\section*{Question: skewness of the threshold voltage where its slope in fin thickness vanishes}

I have a doped fin transistor whose threshold voltage $V$ passes through a minimum as a function of fin thickness, and my mean thickness lies close to that minimum. The thickness deviation $x$ is Gaussian with mean zero and variance $s^2$, and I expand
\begin{equation}
V=V_0+ax+\tfrac12 bx^2 .
\label{law}
\end{equation}
For weak curvature I find a skewness of $3bs/|a|$. That grows without bound as $a\to0$, which is where my device sits. What is the skewness there, what decides whether the weak-curvature form may be used, and what comes out for a concrete fin?

\section*{Answer}

At $a=0$ the skewness is $2\sqrt2$ in magnitude and has the sign of $b$. The deciding quantity is $u=|b|s/|a|$, and $3bs/|a|$ is the limit of small $u$. The problems below build this up and then apply it to a doped fin. Skewness means the third central moment divided by the $3/2$ power of the variance. I take $s>0$, with $a$ and $b$ real and not both zero.

\subsection*{Problem 1. Mean and variance}

Find the mean and the variance of $V$ in \eqref{law}.

\textbf{Solution.} Write $x=sz$ with $z$ a standard normal variable. Integration by parts against the normal density gives $\langle z^{n+2}\rangle=(n+1)\langle z^n\rangle$. Hence $\langle z^2\rangle=1$, $\langle z^4\rangle=3$ and $\langle z^6\rangle=15$, while odd moments vanish by symmetry. The mean is
\begin{equation}
\langle V\rangle=V_0+\tfrac12 bs^2 .
\label{mean}
\end{equation}
With $p=as$ and $h=bs^2/2$, the deviation from the mean is
\begin{equation}
V-\langle V\rangle=pz+h(z^2-1).
\label{dev}
\end{equation}
In its square, the cross term $2ph\,z(z^2-1)$ is odd and averages to zero. The other terms need $\langle z^2\rangle=1$ and $\langle(z^2-1)^2\rangle=3-2+1=2$. Therefore
\begin{equation}
\sigma^2=p^2+2h^2=a^2s^2+\tfrac12b^2s^4 .
\label{var}
\end{equation}
The second term survives at $a=0$, so a vanishing slope leaves a spread $|b|s^2/\sqrt2$.

\subsection*{Problem 2. Third moment and skewness}

Find the third central moment of $V$ and its skewness $S$.

\textbf{Solution.} Cube \eqref{dev}. The terms in $p^3$ and $ph^2$ contain odd powers of $z$ and average to zero. The two remaining averages are
\begin{equation}
\langle z^2(z^2-1)\rangle=3-1=2,\qquad
\langle (z^2-1)^3\rangle=15-9+3-1=8 .
\end{equation}
The first enters with the factor $3p^2h$ and the second with $h^3$, so the third central moment is
\begin{equation}
\mu_3=6p^2h+8h^3=3a^2bs^4+b^3s^6 .
\label{mu3}
\end{equation}
Division by $\sigma^3$ from \eqref{var} gives
\begin{equation}
S=\frac{3a^2bs^4+b^3s^6}{\left(a^2s^2+\tfrac12b^2s^4\right)^{3/2}} .
\label{skew}
\end{equation}
Both terms of the numerator carry the sign of $b$, so $S$ does too. The sign of $a$ drops out, because replacing $x$ by $-x$ reverses $a$ and leaves the distribution of $x$ unchanged.

\subsection*{Problem 3. From weak curvature to vanishing slope}

Show that $|S|$ depends on one ratio, that it is bounded, and how far $3bs/|a|$ can be trusted.

\textbf{Solution.} For $a\neq0$ divide numerator and denominator of \eqref{skew} by $|a|^3s^3$. With $u=|b|s/|a|$,
\begin{equation}
|S|=f(u)=\frac{3u+u^3}{(1+u^2/2)^{3/2}} .
\label{f}
\end{equation}
Differentiate, and take out the common factor $(1+u^2/2)^{-5/2}$. What remains is
\begin{equation}
(3+3u^2)\left(1+\tfrac12u^2\right)-\tfrac32u(3u+u^3)=3,
\end{equation}
since the terms in $u^2$ and $u^4$ cancel. Thus
\begin{equation}
f'(u)=\frac{3}{(1+u^2/2)^{5/2}}>0 .
\label{fp}
\end{equation}
The skewness therefore rises steadily in magnitude with $u$. For large $u$ the ratio in \eqref{f} tends to $u^3/(u^2/2)^{3/2}=2\sqrt2$, and setting $a=0$ in \eqref{skew} gives the same magnitude. Hence
\begin{equation}
|S|\le 2\sqrt2 ,
\label{bound}
\end{equation}
with equality at $a=0$.

For the weak-curvature side, Bernoulli's inequality gives $(1+t^2/2)^{-5/2}\ge1-5t^2/4$, and the left side is at most 1. Integrating \eqref{fp} from $0$ to $u$ then yields
\begin{equation}
3u-\tfrac54u^3\le f(u)\le3u .
\label{weak}
\end{equation}
So $3bs/|a|$ overstates the magnitude by at most the fraction $5u^2/12$ of itself. Once $u$ exceeds $2\sqrt2/3$, it lies above the bound \eqref{bound} and cannot be the skewness of the law \eqref{law}.

The plot below shows $|S|$ from \eqref{f} against $u$ on logarithmic axes, with the weak-curvature form $3u$ and the bound $2\sqrt2$ for comparison. At small $u$ the full result follows $3u$; around the crossing of the two limiting lines it bends away and then levels off towards the bound, while $3u$ keeps rising.

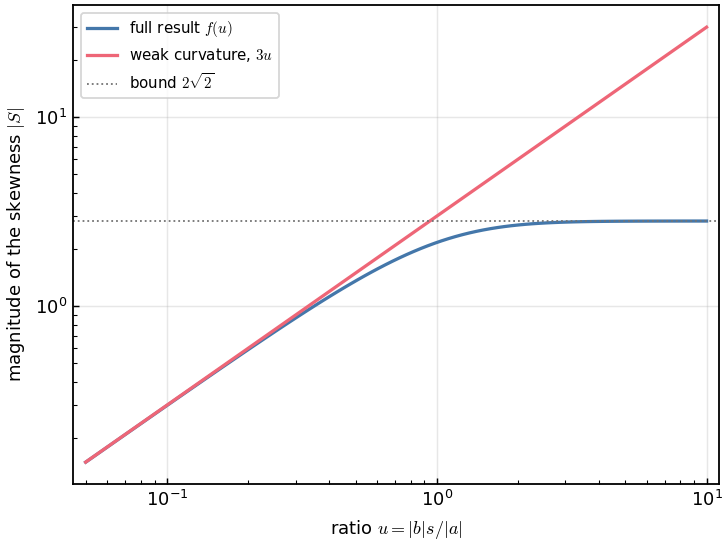

\subsection*{Problem 4. The floor under the distribution}

Take $b>0$. Find the lowest threshold that \eqref{law} allows and the fraction of devices below the mean.

\textbf{Solution.} Completing the square gives
\begin{equation}
V=V_0-\frac{a^2}{2b}+\frac b2\left(x+\frac ab\right)^2 ,
\label{square}
\end{equation}
so no device lies below $V_{\min}=V_0-a^2/(2b)$. With $r=|a|/(bs)$, equations \eqref{mean} and \eqref{var} give the distance from floor to mean in units of $\sigma$:
\begin{equation}
D=\frac{\langle V\rangle-V_{\min}}{\sigma}=\frac{1+r^2}{2\sqrt{r^2+1/2}} .
\label{D}
\end{equation}
By the symmetry found in Problem 2, $a\ge0$ may be assumed. A device lies below the mean when $|z+r|<\sqrt{1+r^2}$. The normal probability of that interval is
\begin{equation}
P=\tfrac12\,\mathrm{erf}\frac{\sqrt{1+r^2}-r}{\sqrt2}
+\tfrac12\,\mathrm{erf}\frac{\sqrt{1+r^2}+r}{\sqrt2} .
\label{P}
\end{equation}
At $r=0$ this is $\mathrm{erf}(1/\sqrt2)$, or 68.3 per cent. The majority then sits between floor and mean, and the long tail points upwards.

\subsection*{Problem 5. Threshold of a doped fin against thickness}

An n-channel fin of thickness $W$ has a gate on each side, with capacitance $C$ per area and per side. It is uniformly doped with acceptor density $N$ and fully depleted. Find how its threshold depends on $W$.

\textbf{Solution.} The model uses these premises. The channel is long, so the potential $\psi$ varies along the thickness coordinate $y$ alone, measured from the centre. Mobile charge is left out of Poisson's equation. Electrons have mass $m$ along $y$, hard walls at $y=\pm W/2$, and occupy the lowest subband. The temperature and the in-plane masses are fixed. Threshold is the gate voltage at which the electron sheet density reaches a fixed value.

With permittivity $\varepsilon$ and elementary charge $q$, Poisson's equation reads $\psi''=qN/\varepsilon$. Its symmetric solution is
\begin{equation}
\psi(y)=\psi_0+\frac{qN}{2\varepsilon}y^2 .
\label{psi}
\end{equation}
Each gate balances half the depletion charge, $qNW/2$ per area. The gate voltage is therefore
\begin{equation}
V_G=\mathrm{const}+\psi_0+\frac{qNW^2}{8\varepsilon}+\frac{qNW}{2C} .
\label{VG}
\end{equation}

It remains to find $\psi_0$ at threshold. A two-dimensional parabolic subband has a constant density of states, so a fixed sheet density fixes the distance of its bottom $E_1$ from the Fermi level. The potential energy of an electron is $-q\psi$ up to a constant. To first order in the parabolic part,
\begin{equation}
E_1=\mathrm{const}-q\psi_0-\frac{q^2N}{2\varepsilon}\langle y^2\rangle+\frac{\pi^2\hbar^2}{2mW^2} .
\label{E1}
\end{equation}
The box ground state $\sqrt{2/W}\cos(\pi y/W)$ has
\begin{equation}
\langle y^2\rangle=W^2\left(\frac1{12}-\frac1{2\pi^2}\right).
\label{y2}
\end{equation}
Holding $E_1$ fixed determines $\psi_0$, and insertion into \eqref{VG} gives
\begin{equation}
V(W)=\mathrm{const}+c_1W+c_2W^2+\frac{c_3}{W^2},
\label{VW}
\end{equation}
\begin{equation}
c_1=\frac{qN}{2C},\quad
c_2=\frac{qN}{\varepsilon}\left(\frac1{12}+\frac1{4\pi^2}\right),\quad
c_3=\frac{\pi^2\hbar^2}{2mq} .
\label{cs}
\end{equation}
The bracket in $c_2$ is $\frac18-\frac12\left(\frac1{12}-\frac1{2\pi^2}\right)$. A thicker fin holds more depletion charge, which raises the threshold. It also confines its electrons less, which lowers the threshold.

\subsection*{Problem 6. The thickness-insensitive point}

Show that \eqref{VW} has one stationary thickness $W_*$, and find the skewness for a mean thickness close to it.

\textbf{Solution.} Let $\overline W$ be the mean thickness and $W=\overline W+x$. The coefficients of \eqref{law} are the first two derivatives of \eqref{VW} at $\overline W$:
\begin{equation}
a=c_1+2c_2\overline W-\frac{2c_3}{\overline W^3},\qquad
b=2c_2+\frac{6c_3}{\overline W^4} .
\label{ab}
\end{equation}
All three $c_i$ are positive, so $b>0$ and $a$ increases with $\overline W$. It runs from $-\infty$ at vanishing thickness to $+\infty$ at large thickness. Hence it has one zero, $W_*$, which is a minimum of the threshold. The skewness \eqref{skew} is positive on both sides of it.

Close to the minimum, put $\overline W=W_*+\delta$ and keep the expansion about $W_*$ up to its quadratic term, with curvature $b_*$. Then $V=V_*+\frac12b_*(\delta+x)^2$, so that $a=b_*\delta$ and $b=b_*$. Equation \eqref{skew} becomes
\begin{equation}
S=\frac{s(3\delta^2+s^2)}{(\delta^2+s^2/2)^{3/2}} .
\label{local}
\end{equation}
The curvature has cancelled. In this local law, doping, gate capacitance and mass act on the skewness through the position of $W_*$ alone. The ratio of Problem 3 is now $u=s/|\delta|$, so the slope counts as nearly zero when the offset $|\delta|$ is small against the thickness spread $s$.

\subsection*{Problem 7. Numbers for a doped fin}

Evaluate the skewness for a model fin with mean thickness 5.8 nm and standard deviation 0.3 nm. The assumed parameters are an acceptor density of 0.002 per cubic nanometre, a relative permittivity of 12 in the fin, a gate oxide of relative permittivity 4 and thickness 1 nm, and a mass $m$ of 0.5 free-electron masses.

\textbf{Solution.} The capacitance $C$ is the oxide permittivity divided by the oxide thickness. From \eqref{cs},
\begin{itemize}
\item $c_1$ is 4.52 mV/nm,
\item $c_2$ is 0.328 mV/nm$^2$,
\item $c_3$ is 0.752 V\,nm$^2$.
\end{itemize}
The zero of $a$ lies at a thickness $W_*$ of 5.67 nm, so the mean thickness is off the insensitive point by 0.128 nm. At the mean thickness, \eqref{ab} gives a slope $a$ of 0.616 mV/nm and a curvature $b$ of 4.64 mV/nm$^2$.

The deciding ratio $u=bs/a$ is 2.26. Equations \eqref{var} and \eqref{skew} give
\begin{itemize}
\item a threshold spread $\sigma$ of 0.349 mV,
\item a skewness $S$ of 2.74, against the bound $2\sqrt2$, which is 2.83.
\end{itemize}
The weak-curvature form $3bs/|a|$ would give 6.78, which lies above the bound. The local law \eqref{local}, which needs the offset and the spread alone, gives 2.75.

The floor shows what this skewness means for the devices. By \eqref{P}, 68.0 per cent of them lie below the mean threshold. By \eqref{D}, the floor is 0.717 standard deviations below the mean. A normal distribution with the same mean and variance would place 23.7 per cent of devices below that floor, where the quadratic law has none.

Two steps of the model can be checked against its own equations. First, the quadratic expansion: averaging the full law \eqref{VW} over the Gaussian restricted to $|x|\le6s$ gives a skewness of 2.54. It differs from the quadratic value by 7.0 per cent of the latter. Second, the first-order energy \eqref{E1}: diagonalising the same Hamiltonian in the eight lowest even box states puts $E_1$ lower by 0.021 meV at the mean thickness.

\subsection*{Problem 8. Trading skewness against spread}

For the same fin and the same $s$, find the mean thickness above $W_*$ at which the skewness \eqref{skew} has fallen to 1, and compare the spreads.

\textbf{Solution.} By \eqref{ab}, $a$ grows and $b$ falls as $\overline W$ increases beyond $W_*$. The ratio $u=bs/a$ therefore decreases, and so does the skewness, because $f$ is increasing. One thickness meets the target. Solving $f(u)=S$ for the target gives a $u$ of 0.350, and $bs=ua$ then gives a mean thickness of 6.38 nm.

There the spread from \eqref{var} is 0.896 mV, compared with 0.349 mV at the original thickness. Of these two designs, the one with the smaller skewness has the larger variance.

For your device, then, use \eqref{skew} in full. Its skewness stays finite as $a\to0$ and reaches $2\sqrt2$ there, while the remaining spread is $bs^2/\sqrt2$.